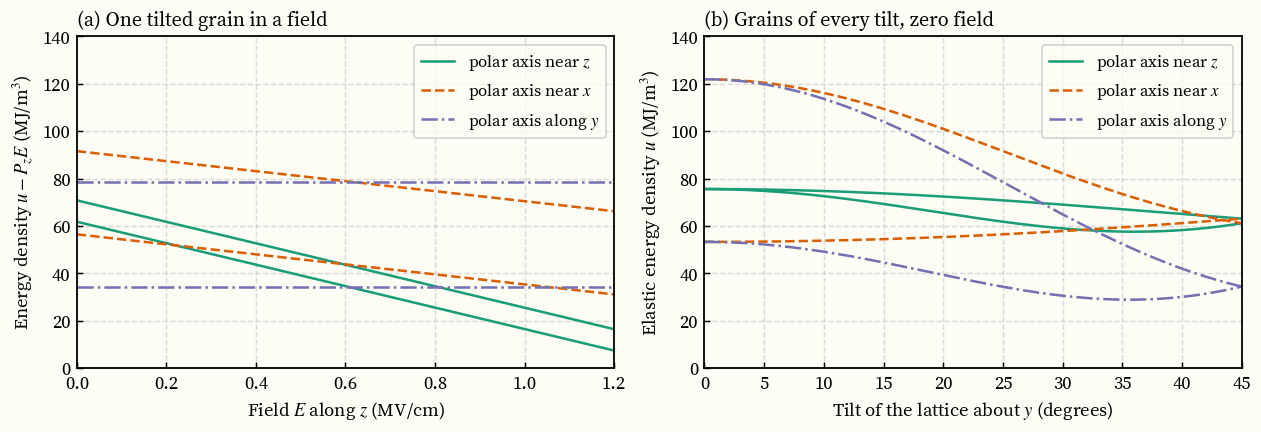

The curves come from a model of a hafnia-type ferroelectric grain, clamped sideways in a stressed film. The polar axis can lie along any of three mutually perpendicular lattice axes, and the other two axes can be exchanged, which gives six placements. The lattice is tilted about $y$. The spontaneous polarization has the same magnitude $P_s$ in every placement, and $P_z$ is its component along the field.

**Question.** Neither panel states $P_s$. Which value was used to draw panel (a)?

A. 45 µC/cm²  
B. 50 µC/cm²  
C. 54 µC/cm²  
D. 66 µC/cm²

**Answer: B.**

The elastic energy $u$ sets only where each line starts. Its slope is $-P_z$, so no elastic constant is needed. The units are convenient: 1 MJ/m³ per MV/cm equals 1 µC/cm².

Across panel (a), a teal line drops by about 54 MJ/m³ and an orange one by about 25 MJ/m³. Dividing by the field range of 1.2 MV/cm gives $P_z\approx45$ and $21$ µC/cm². These are projections of equally long polarizations along two perpendicular axes, both in the $xz$ plane. For a tilt $\theta$ they are $P_s\cos\theta$ and $P_s\sin\theta$, so

$$P_s=\sqrt{45^2+21^2}\approx50\ \text{µC/cm}^2 .$$

Panel (b) offers an independent check. The six starting heights at the left edge of (a) must form a vertical cut through (b). Find the tilt where all six fit: its cosine should be close to $45/50=0.90$.

**Why the others fail**

- **A** takes the teal slope for the whole polarization. That would require the polar axis to lie exactly along $z$, with $\theta=0$. The orange lines would then be as flat as the blue ones, and they are not.

- **C** is the teal drop in energy, not yet divided by the field range. It also fails against the orange lines: with $P_s=54$ and a teal projection of 45, the orange projection would be $\sqrt{54^2-45^2}\approx30$ µC/cm². Those lines would have to fall by about 36 MJ/m³ across the panel, well beyond the drop drawn.

- **D** adds the two slopes, $45+21$. Projections of perpendicular axes onto one direction combine through their squares, because $\cos^2\theta+\sin^2\theta=1$.